Freezing time of a molten film on an insulating substrate: response to changes

THE QUESTION

A molten semiconductor film of thickness d = 50 nm lies on a thick oxide at T₀ = 300 K and freezes by giving its latent heat to the oxide. How does the freezing time respond, in sign and size, when one condition is changed?

1. The film is 100 nm thick.
2. The oxide starts at 700 K.
3. The thermal conductivity of the oxide is halved.
4. A second thick, cold oxide covers the film.
5. The film is kept molten for 20 ns before it may freeze.

Each change is made alone, starting from the same base case. Each answer begins with a prediction by reasoning, followed by the calculation.

THE MODEL

The film and oxide are model materials. The assumed film parameters are a melting temperature Tₘ = 1700 K, a density ρ = 2500 kg/m³, equal for liquid and solid, and a latent heat L = 1.8 × 10⁶ J/kg. The assumed oxide parameters are a thermal conductivity k = 2 W/(m K) and a heat capacity per volume C = 2 × 10⁶ J/(m³ K). All times below are results of this model.

The premises are:

• At t = 0 the whole film is liquid at Tₘ, and the whole oxide is at T₀.
• The film stays at Tₘ throughout its thickness until the last liquid has frozen. There is no superheating, no undercooling and no temperature drop across the film.
• The oxide is semi-infinite, with constant k and C, and its contact with the film has no thermal resistance.
• Heat flows along the depth z alone, with z = 0 at the contact and z > 0 in the oxide. No heat passes through the upper film surface, except in change 4.

Write ΔT = Tₘ − T₀ for the temperature difference, κ = k/C for the diffusivity and e = √(kC) for the effusivity of the oxide.

THE BASE TIME

The oxide temperature obeys ∂T/∂t = κ ∂²T/∂z². With its surface at Tₘ and its interior initially at T₀, the solution is

T(z,t) = T₀ + ΔT erfc[z/(2√(κt))].

The slope at z = 0 is −ΔT/√(πκt). The heat flux into the oxide is −k times this slope:

q(t) = kΔT/√(πκt) = eΔT/√(πt).

Integration from 0 to t gives the heat per area that has entered the oxide:

Q(t) = 2eΔT √(t/π).

Since the film stays at Tₘ, this heat comes from freezing. If a thickness s has solidified, then ρLs = Q(t). Setting s = d gives the freezing time τ:

τ = π [ρLd/(2eΔT)]².

The latent heat per area is ρLd = 225 J/m², and the base time is τ = 5.07 ns.

Because e² = kC, the same result reads

τ = π(ρLd)²/(4kC ΔT²).

Thus τ varies as d², as 1/k, as 1/C and as 1/ΔT².

CHANGE 1: A THICKER FILM

By reasoning. A film twice as thick has twice the latent heat to lose, so it freezes later. The factor exceeds 2, because the flux falls as the oxide near the contact warms. The second portion of heat therefore leaves more slowly than the first. Since Q grows as √t, twice the heat needs four times the time.

By calculation. With d = 100 nm the formula gives 20.3 ns, which is 4 times the base time.

The same law describes progress within one film. The solidified thickness is s = d√(t/τ), so half the film has frozen at τ/4, and the other half takes the remaining 3τ/4. At the end the solidified thickness grows at the rate d/(2τ) = 4.93 m/s, half the mean rate d/τ.

CHANGE 2: A WARMER OXIDE

By reasoning. A warmer oxide draws less heat at every instant, so freezing takes longer. The latent heat is unchanged, while the flux is proportional to Tₘ − T₀. To pass the same heat, √t must grow by the factor by which this difference shrinks, and t must grow by its square.

By calculation. The difference falls from 1400 K to 1000 K. The freezing time becomes 9.94 ns, a factor of 1.96.

A linear estimate shows why the full formula is needed here. Let x be the rise of T₀ divided by the original ΔT. The factor is 1/(1 − x)², whose slope at x = 0 is 2, so the linear estimate is 1 + 2x. Here it gives 1.57. The difference between the two is

1/(1 − x)² − (1 + 2x) = x²(3 − 2x)/(1 − x)²,

which is positive for 0 < x < 1. The linear estimate therefore falls short for every warming that leaves the oxide below Tₘ.

CHANGE 3: A LESS CONDUCTING OXIDE

By reasoning. A poorer conductor removes heat more slowly, so freezing takes longer. The size follows from where the heat goes. The oxide must store the same latent heat, with the same C and the same temperature rise at its surface. Its temperature profile must therefore reach the same depth. That depth is set by √(κt), so halving κ requires doubling t.

By calculation. With k = 1 W/(m K) the freezing time is 10.1 ns, a factor of 2.

The storage argument can be checked by integrating the temperature rise over depth:

Q(t) = C ∫₀^∞ ΔT erfc[z/(2√(κt))] dz = 2CΔT √(κt/π).

Setting this equal to ρLd gives the depth scale at the end of freezing:

√(κτ) = √π ρLd/(2CΔT) = 71.2 nm.

The conductivity k has dropped out, as the reasoning required. Halving C instead of k would also double τ, but by another route: the depth scale would double, because each layer of oxide would store half as much heat.

CHANGE 4: A COLD OXIDE ON BOTH SIDES

Let the second oxide have the same k and C as the first, be semi-infinite, start at T₀ and touch the film from t = 0.

By reasoning. A second outlet for heat shortens the freezing time. Each oxide now takes half the latent heat. By the argument of change 1, half the heat needs a quarter of the time. The gain is a factor of 4 rather than 2, because each oxide is spared the later period in which its flux is lower.

By calculation. The balance is now 2Q(t) = ρLd, hence

t = π [ρLd/(4eΔT)]² = τ/4 = 1.27 ns.

CHANGE 5: A HOLD BEFORE FREEZING

Let a heat source keep the film fully molten at Tₘ for a time θ = 20 ns by supplying the heat that the oxide draws. The source is then switched off, and the freezing time t is counted from that moment.

By reasoning. During the hold the oxide near the film warms, so the flux at the start of freezing is finite and has already fallen to eΔT/√(πθ). Freezing therefore takes longer than τ. If the flux stayed at this value, the time would be

ρLd √(πθ)/(eΔT) = 2√(θτ) = 20.1 ns.

Since the flux continues to fall, the true time in the model must be longer than this estimate.

By calculation. The film has been at Tₘ since the start of the hold, so the solution for the oxide temperature continues to apply, with its clock running from θ to θ + t. The heat that passes in this interval must equal the latent heat:

2eΔT [√(θ + t) − √θ]/√π = ρLd.

By the definition of τ, this is √(θ + t) = √θ + √τ. Squaring and subtracting θ gives

t = τ + 2√(θτ).

The result is 25.2 ns, or 4.97 times the base time. It exceeds the constant-flux estimate by τ.

The hold also changes the response to thickness. Doubling d replaces τ by 4τ, so the freezing time after the hold becomes 4τ + 4√(θτ). With r = √(θ/τ), doubling the thickness multiplies the time by

4(1 + r)/(1 + 2r).

This factor is 4 without a hold and decreases towards 2 as the hold becomes long compared with τ. For the hold considered here it is 2.40. The law t ∝ d² thus rests on the premise that the oxide has a uniform temperature when freezing begins. After a long hold, the flux hardly changes during freezing and the time approaches proportionality to d.

The sum t = τ + 2√(θτ) is plotted against the film thickness, together with each of its two terms, for a hold of θ = 20 ns and an oxide initially at T₀ = 300 K. For thin films the freezing time follows the constant-flux estimate, which is proportional to d, and for thick films it approaches the time without a hold, which varies as d². The two terms are equal at d = 199 nm, where τ = 4θ.

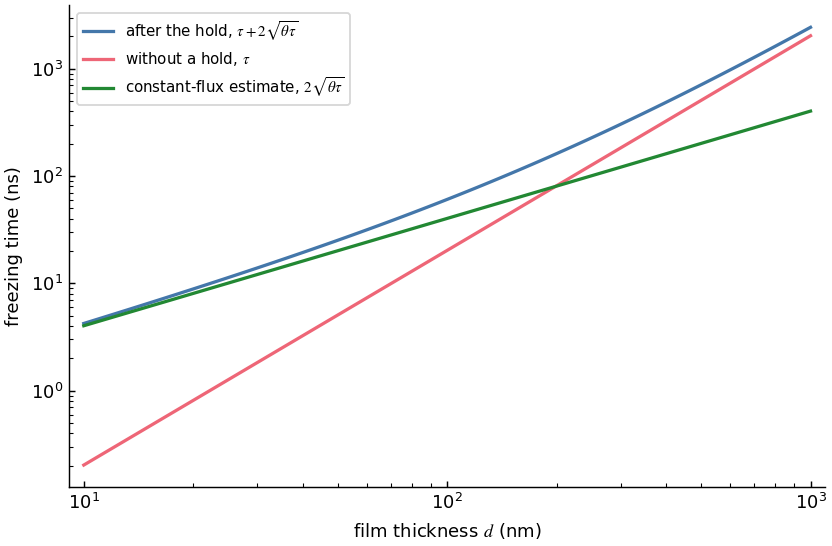

SUMMARY OF THE RESPONSES

Base case: 5.07 ns
1. Film thickness doubled: 20.3 ns, longer by a factor of 4
2. Oxide initially at 700 K: 9.94 ns, longer by a factor of 1.96
3. Oxide conductivity halved: 10.1 ns, longer by a factor of 2
4. Oxide on both sides: 1.27 ns, shorter by a factor of 4
5. Hold of 20 ns: 25.2 ns, longer by a factor of 4.97

COMBINING CHANGES

The first four changes act through separate factors in τ, so their effects multiply, provided that with an oxide on both sides any change of conductivity or initial temperature is made to both oxides alike. A film of 100 nm between two oxides freezes in the base time, because the factors 4 and 1/4 cancel. A film of 100 nm on one oxide initially at 700 K needs 39.8 ns, a factor of 7.84.

A hold does not enter as a separate factor. To combine it with other changes on a single oxide, first calculate τ for the changed film and oxide, then insert that value into t = τ + 2√(θτ). For the film of 100 nm, with the oxide initially at 300 K and a hold of 20 ns, this gives 60.6 ns.